THE LOUIE–FROYEN–COHEN PARTIAL CORE DENSITY

Conventions

Hartree atomic units are used: lengths are in bohr, energies in hartree and densities in bohr⁻³. All densities are spherical, spin-unpolarised electron number densities, and a prime denotes d/dr. The frozen core density n_c(r) is positive, has five continuous derivatives for r ≥ 0 (one-sided at r = 0), and decays exponentially together with these derivatives. The form factor of a density n(r) is

∫ n(r) exp(−iG·r) d³r = (4π/G) ∫₀^∞ r n(r) sin(Gr) dr.   (1)

An atom at position τ in a crystal of cell volume Ω contributes this quantity, multiplied by exp(−iG·τ)/Ω, to the plane-wave coefficient of the density at the reciprocal lattice vector G.

Statement

Choose a radius r₀ at which n_c′(r₀) < 0, and write n₀ = n_c(r₀) and s = −r₀n_c′(r₀)/n₀, so that s > 0. The partial core density is

ñ(r) = A sin(Br)/r for r < r₀,   ñ(r) = n_c(r) for r ≥ r₀,   (2)

with B > 0. Its value and slope are continuous at r₀ when x = Br₀ and A satisfy

x cot x = 1 + r₀n_c′(r₀)/n_c(r₀) = 1 − s,   A = r₀n₀/sin x.   (3)

The first equation has a unique root in 0 < x < π, and this root gives a nodeless density. The second derivative of ñ jumps at r₀ by

Δ = ñ″(r₀+) − ñ″(r₀−) = n_c″(r₀) + 2n_c′(r₀)/r₀ + B²n₀.   (4)

This jump fixes the behaviour of the form factor F(G) of ñ at large G:

F(G) = −4πr₀Δ cos(Gr₀)/G⁴ + O(G⁻⁵).   (5)

Problem 1 shows what a model core does in a pseudopotential. Problems 2 to 4 prove the statement, Problems 5 and 6 supply a truncation error and closed forms, and Problem 7 applies them to a model of gallium with the 3d shell in the core.

Problem 1. Unscreening with a model core

An atom with a frozen core has, in a reference configuration, the pseudo valence density n_ref and the screened pseudopotential V_scr. Exchange and correlation are described by a local potential v(n), a function of the density at the same point. A model core m(r) ≥ 0 is added to the valence density in the argument of v, both when V_scr is unscreened and when the resulting ionic potential is used with another valence density n_v.

(a) Show that, at given n_v, the total potential differs from the one obtained with the full core, m = n_c, by

ε_m = [v(m + n_v) − v(m + n_ref)] − [v(n_c + n_v) − v(n_c + n_ref)].   (6)

(b) For local exchange, v(n) = −(3n/π)^(1/3), show that |ε_m| at a given point falls monotonically to zero as m rises from 0 to n_c, and that for 0 < m ≤ n_c

|ε_m| ≤ (1/3)(3/π)^(1/3) m^(−2/3) |n_v − n_ref|.   (7)

Solution. (a) Let v_H[n] be the Hartree potential of a density n. Unscreening defines the ionic potential

V_ion = V_scr − v_H[n_ref] − v(m + n_ref).

Screening it again with n_v gives

V = V_ion + v_H[n_v] + v(m + n_v) = V_scr + v_H[n_v − n_ref] + v(m + n_v) − v(m + n_ref).

The first two terms of the last form do not contain m. Subtracting the same expression with m = n_c leaves (6). The error vanishes for n_v = n_ref whatever m is, so it is an error of transferability: it appears when the valence density changes. It also vanishes at every point where m = n_c.

(b) Put w(n) = dv/dn = −(1/3)(3/π)^(1/3) n^(−2/3). Each bracket in (6) is an integral of w, so

ε_m = ∫ [w(m + t) − w(n_c + t)] dt, with t running from n_ref to n_v.

The function w is negative and increasing. For m ≤ n_c the integrand is therefore negative or zero, and its magnitude falls to zero as m rises to n_c. That magnitude is at most |w(m + t)|, which is at most |w(m)|, and (7) follows.

The bound (7) does not contain n_c. However high the inner peak of the core is, it can be replaced by a lower density m at an error limited by m and by the change in the valence density. The choice m = ñ makes this replacement wherever ñ < n_c inside r₀, and has ε_m = 0 outside r₀.

Problem 2. Matching value and slope

Derive (3). Show that it has a unique root in 0 < x < π for s > 0 and none there for s ≤ 0, and that roots with x > π give a density with nodes. Show that the nodeless solution is smooth at the origin and decreases from the central value

ñ(0) = AB = n₀x/sin x.   (8)

Solution. Continuity of the value requires A sin(Br₀)/r₀ = n₀, which is the second equation of (3). Once the values agree, the slopes agree if the logarithmic derivatives do. Inside r₀,

rñ′/ñ = Br cot(Br) − 1.   (9)

The amplitude A has dropped out. Setting (9) equal to −s at r = r₀ gives the first equation of (3).

The function g(x) = x cot x tends to 1 as x → 0 and to −∞ as x → π from below. Its derivative is

dg/dx = (sin 2x − 2x)/(2 sin²x),

which is negative because sin 2x < 2x for x > 0. Thus g takes each value below 1 once in 0 < x < π, and takes no other value there. The equation g(x) = 1 − s has one root in this interval if s > 0 and none if s ≤ 0. The condition n_c′(r₀) < 0 is therefore necessary and sufficient for a solution in this interval.

For this root sin x > 0, so A > 0, and 0 < Br < π for all 0 < r ≤ r₀. Hence ñ is positive. For a root with x > π the radius π/B lies inside r₀, and ñ changes sign there.

On the nodeless solution the right side of (9) is g(Br) − 1 < 0, so ñ decreases throughout 0 < r < r₀. Near the origin

ñ = AB(1 − B²r²/6 + …).

This is a power series in r², and hence a smooth function of the Cartesian coordinates. Its constant term, with A from (3) and B = x/r₀, is (8).

Problem 3. Charge and curvature

(a) Show that the number of electrons in ñ inside r₀ is

Q_in = 4πr₀³n₀s/x².   (10)

(b) Prove (4) and the equivalent form

Δ = n₀[(ln n_c)″(r₀) + (x²/sin²x − 1)/r₀²].   (11)

(c) Show that if (ln n_c)″ ≥ 0 for 0 < r ≤ r₀, then Δ > 0 and ñ < n_c for 0 < r < r₀.

Solution. (a) Direct integration gives

Q_in = 4πA ∫₀^r₀ r sin(Br) dr = 4πA(sin x − x cos x)/B².

By (3), A(sin x − x cos x) = r₀n₀(1 − x cot x) = r₀n₀s. With B = x/r₀ this is (10). Both parameters of (2) have been spent on the matching, so the charge of ñ is not constrained to equal that of n_c. No electrostatic error results, because in Problem 1 the model core enters v and does not enter v_H.

(b) Inside r₀ the function u = rñ = A sin(Br) obeys u″ = −B²u. Since u″ = rñ″ + 2ñ′, this reads

ñ″ = −2ñ′/r − B²ñ.

At r₀ the value and slope of ñ are those of n_c, so ñ″(r₀−) = −2n_c′(r₀)/r₀ − B²n₀. Subtracting this from ñ″(r₀+) = n_c″(r₀) gives (4).

For the second form define h = ln n_c − ln ñ on 0 < r ≤ r₀. The matching gives h(r₀) = h′(r₀) = 0. Differentiating ñ′/ñ = B cot(Br) − 1/r gives

h″ = (ln n_c)″ + B²/sin²(Br) − 1/r².   (12)

Any positive density satisfies n″ = n[(ln n)″ + ((ln n)′)²]. The squared terms of n_c and ñ are equal at r₀, so Δ = n₀h″(r₀), which is (11).

(c) For 0 < Br < π one has 0 < sin(Br) < Br, so the last two terms of (12) have a positive sum. Under the stated condition h″ > 0, and therefore Δ > 0. A strictly convex function whose value and slope vanish at r₀ is positive at the other points of the interval, so ñ < n_c there. A single decaying exponential has (ln n_c)″ = 0 and belongs to this class. For it the jump cannot be removed by any choice of r₀, and the bound (7) applies with m = ñ.

Problem 4. The form factor at large G

Prove (5) in the sharper form

F(G) = −4πr₀Δ cos(Gr₀)/G⁴ + 4πJ sin(Gr₀)/G⁵ + O(G⁻⁶),   (13)

where J is the jump of the third derivative of u = rñ at r₀, taken as outer minus inner value. Show also that the form factor of the full core obeys

F_c(G) = −8πn_c′(0)/G⁴ + O(G⁻⁶).   (14)

Solution. On an interval where u is smooth, define

W = −u cos(Gr)/G + u′ sin(Gr)/G² + u″ cos(Gr)/G³ − u‴ sin(Gr)/G⁴.

On differentiation the intermediate terms cancel in pairs, leaving

u sin(Gr) = W′ + u⁗ sin(Gr)/G⁴.

Integrate this separately over 0 < r < r₀ and r > r₀. The function W vanishes at infinity. One more integration by parts, allowed because the fifth derivative of u is integrable on each interval, shows that the integral of u⁗ sin(Gr) is O(1/G). Therefore

∫₀^∞ u sin(Gr) dr = −W(0) − [W(r₀+) − W(r₀−)] + O(G⁻⁵).   (15)

At the origin W(0) = −u(0)/G + u″(0)/G³. For u = A sin(Br) both u(0) and u″(0) are zero, so the origin contributes nothing.

At r₀ the functions u and u′ are continuous, so the terms of W in 1/G and 1/G² cancel. Because u″ = rñ″ + 2ñ′ and ñ′ is continuous, u″ jumps by r₀Δ. Inside r₀ one has u‴ = −B²u′, so

J = (rn_c)‴ + B²(rn_c)′, evaluated at r₀.

The right side of (15) becomes −r₀Δ cos(Gr₀)/G³ + J sin(Gr₀)/G⁴ + O(G⁻⁵). Multiplication by 4π/G, as required by (1), gives (13).

For the full core, u = rn_c has no jump at r₀, but u″(0) = 2n_c′(0). Then (15) gives −2n_c′(0)/G³ + O(G⁻⁵), and (14) follows.

If Δ and n_c′(0) are both nonzero, the two form factors decay with the same power, G⁻⁴. The construction removes the coefficient K_c = −8πn_c′(0), which comes from the cusp at the nucleus, and introduces the amplitude K = 4πr₀Δ, which comes from the matching radius and multiplies an oscillation of period 2π/r₀ in G. If Δ = 0, the decay is at least as fast as G⁻⁵.

Problem 5. Truncation at a plane-wave cutoff

Remove from the partial core of one atom all Fourier components with G > G_c. Let D² be the integral over space of the square of the removed density. Show that

D² = (4/5) r₀²Δ²/G_c⁵ + O(G_c⁻⁶).   (16)

Solution. Parseval's theorem, with the measure d³G/(2π)³ and an angular integral of 4π, gives

D² = (1/(2π²)) ∫ G²F(G)² dG, taken from G_c to ∞.   (17)

By (5) and the identity 2cos²y = 1 + cos 2y,

G²F² = 8π²r₀²Δ²[1 + cos(2Gr₀)]/G⁶ + O(G⁻⁷).

The constant in the bracket contributes (1/(2π²)) · 8π²r₀²Δ²/(5G_c⁵), which is the first term of (16). The cosine contributes O(G_c⁻⁶), as one integration by parts shows, and the remainder contributes the same order.

In terms of the cutoff energy of the density, E_c = G_c²/2, the leading term makes D proportional to |Δ| E_c^(−5/4). To this order, halving D requires raising E_c by the factor 2^(4/5).

Problem 6. Closed forms for a core of Slater shells

Let n_c be a sum of shells of the form

n(r) = N a^(2k+1) r^(2k−2) exp(−ar)/[4π(2k)!],   (18)

each with N electrons, an integer k ≥ 1 and a decay constant a > 0. Put ρ = √(a² + G²) and θ = arctan(G/a). Show that F is the sum of the inner part

F_in = (2πA/G){sin[(G − B)r₀]/(G − B) − sin[(G + B)r₀]/(G + B)},   (19)

taken as a limit at G = B, and of one outer part for each shell,

F_out = [N a^(2k+1) exp(−ar₀)/(2kG)] Σ (r₀^l/l!) ρ^(l−2k) sin[Gr₀ + (2k − l)θ],   (20)

with l running from 0 to 2k − 1. Find also the charge of a shell outside r₀ and the form factor of a whole shell.

Solution. By (1) and (2), F_in is 4πA/G times the integral of sin(Br) sin(Gr) from 0 to r₀. The product equals {cos[(G − B)r] − cos[(G + B)r]}/2, and its integral gives (19).

For the outer parts, repeated integration by parts gives, for Re z > 0 and an integer p ≥ 0,

∫ r^p exp(−zr) dr from r₀ to ∞ = p! exp(−zr₀) Σ (r₀^l/l!) z^(l−p−1), l = 0, …, p.

Take p = 2k − 1 and z = a − iG = ρ exp(−iθ). The imaginary part of exp(−zr) is exp(−ar) sin(Gr), and the imaginary part of exp(−zr₀) z^(l−2k) is exp(−ar₀) ρ^(l−2k) sin[Gr₀ + (2k − l)θ]. The prefactors of (1) and (18), together with p!, combine to N a^(2k+1)/(2kG), which proves (20).

Taking p = 2k and z = a instead gives the number of electrons outside r₀:

Q_out = N exp(−ar₀) Σ (ar₀)^l/l!, l = 0, …, 2k.   (21)

At r₀ = 0 this equals N, which confirms the normalisation of (18). Setting r₀ = 0 in (20) leaves the term l = 0 and gives the form factor of a whole shell:

F_shell = N a^(2k+1) sin(2kθ)/(2kGρ^(2k)).   (22)

Shells with k ≥ 2 have zero slope at the origin. A shell with k = 1 has the slope −Na⁴/(8π), so by (14) it contributes Na⁴ to K_c.

Problem 7. Gallium with the 3d shell in the core

Model a gallium atom, Z = 31, by the core 1s² 2s² 2p⁶ 3s² 3p⁶ 3d¹⁰ and the reference valence configuration 4s² 4p¹. Each group of electrons has the density (18), and the last group serves as n_ref. The decay constants are assumed parameters, so the results are those of the model and not of real gallium.

Group | N | k | assumed a (bohr⁻¹)
1s | 2 | 1 | 60
2s, 2p | 8 | 2 | 26
3s, 3p | 8 | 3 | 14
3d | 10 | 3 | 8
4s, 4p (valence) | 3 | 4 | 3.2

Define r₀ by n_c(r₀) = η n_ref(r₀) with η = 2.

(a) Construct the partial core and find its charge.
(b) Find Δ, compare F with its leading term and with F_c, and evaluate D at G_c = 20 bohr⁻¹.
(c) Remove one valence electron at fixed radial shape. Using local exchange, find the first-order error of the valence level for three model cores: none, the core without its 3d shell, and ñ.

Solution. (a) Each core group contributes to n_c/n_ref a term proportional to r^(2k−8) exp[−(a − a_v)r], where a_v is the valence decay constant. Since k ≤ 3 and a > a_v, every term falls monotonically from ∞ to 0. The radius is therefore unique, and solving for it gives

r₀ = 1.601 bohr,   n₀ = 0.0418 bohr⁻³,   s = 8.835.

The 3d shell supplies 99.7 per cent of n₀. Taken alone it would give s = ar₀ − 4 = 8.809, within one per cent of the full value, so this shell sets the value and slope that are matched. Because s > 0, Problem 2 guarantees a nodeless root. Equation (3) gives

x = 2.799,   B = 1.748 bohr⁻¹,   A = 0.199 bohr⁻².

By (8) the central density is 0.348 bohr⁻³, against n_c(0) = 1.72 × 10⁴ bohr⁻³ for the full core. Equation (10) places 2.43 electrons inside r₀, and (21), summed over the four core groups, places 0.290 outside. The partial core thus holds 2.72 electrons, compared with 28 in the full core.

(b) Equation (11) gives Δ = 1.05 bohr⁻⁵, so the amplitude of the tail is

K = 4πr₀Δ = 21.1 bohr⁻⁴.

For the full core the 1s group gives K_c = Na⁴ = 2.59 × 10⁷ bohr⁻⁴, which is 1.23 × 10⁶ times K.

The table lists the form factors at G = jπ/r₀ with even j. There cos(Gr₀) = 1 and sin(Gr₀) = 0, so (13) reduces to F = −K/G⁴ + O(G⁻⁶). The column F_c comes from (22), and the column F from (19) and (20).

j | G (bohr⁻¹) | F_c | F | −K/G⁴
2 | 3.92 | 13.6 | −0.0481 | −0.0892
4 | 7.85 | 6.92 | −0.00459 | −0.00557
8 | 15.7 | 3.12 | −3.33 × 10⁻⁴ | −3.48 × 10⁻⁴
16 | 31.4 | 1.13 | −2.15 × 10⁻⁵ | −2.18 × 10⁻⁵
32 | 62.8 | 0.438 | −1.36 × 10⁻⁶ | −1.36 × 10⁻⁶

In the last row the term fixed by the jump in the second derivative reproduces F to within one per cent.

The cutoff G_c = 20 bohr⁻¹ corresponds to E_c = 200 hartree. The leading term of (16) gives D = 8.41 × 10⁻⁴ bohr^(−3/2) for the partial core. For the full core, numerical integration of (17) with F_c in place of F gives 60.1 bohr^(−3/2) at the same cutoff.

The plot below shows F_c from (22) and |F| from (19) and (20) on a logarithmic scale, for the gallium model with r₀ = 1.601 bohr. The full core decays slowly and still has F_c = 2.1 at the marked cutoff, where the envelope K/G⁴ of the partial core has fallen to 1.3 × 10⁻⁴. The dips of |F| are sign changes of F; at large G they are spaced by π/r₀ = 1.96 bohr⁻¹ and the lobes between them follow the envelope, as (5) predicts.

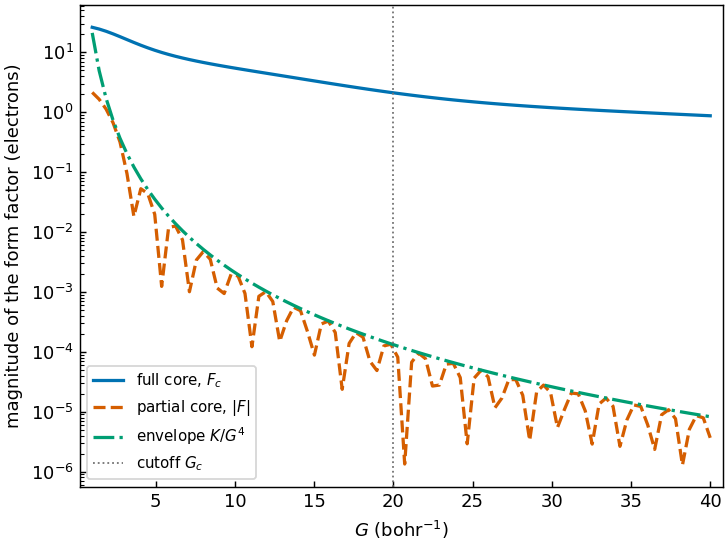

(c) After the removal n_v = (2/3)n_ref. A valence orbital has the spherically averaged density n_ref/3. To first order in ε_m, its level differs from the level calculated with the full core by

δE = (4π/3) ∫₀^∞ r² n_ref(r) ε_m(r) dr,

with ε_m from (6). For m = ñ the integrand vanishes beyond r₀. Numerical integration gives:

Model core m | δE (meV)
none | 93.7
1s to 3p, without 3d | 82.4
partial core ñ, with 3d | 2.47

The model core without the 3d shell holds 18 electrons and still leaves more than half of the error found with no model core. The partial core holds 2.72 electrons, coincides with the full core including its 3d tail beyond r₀, and leaves less than a tenth of that error.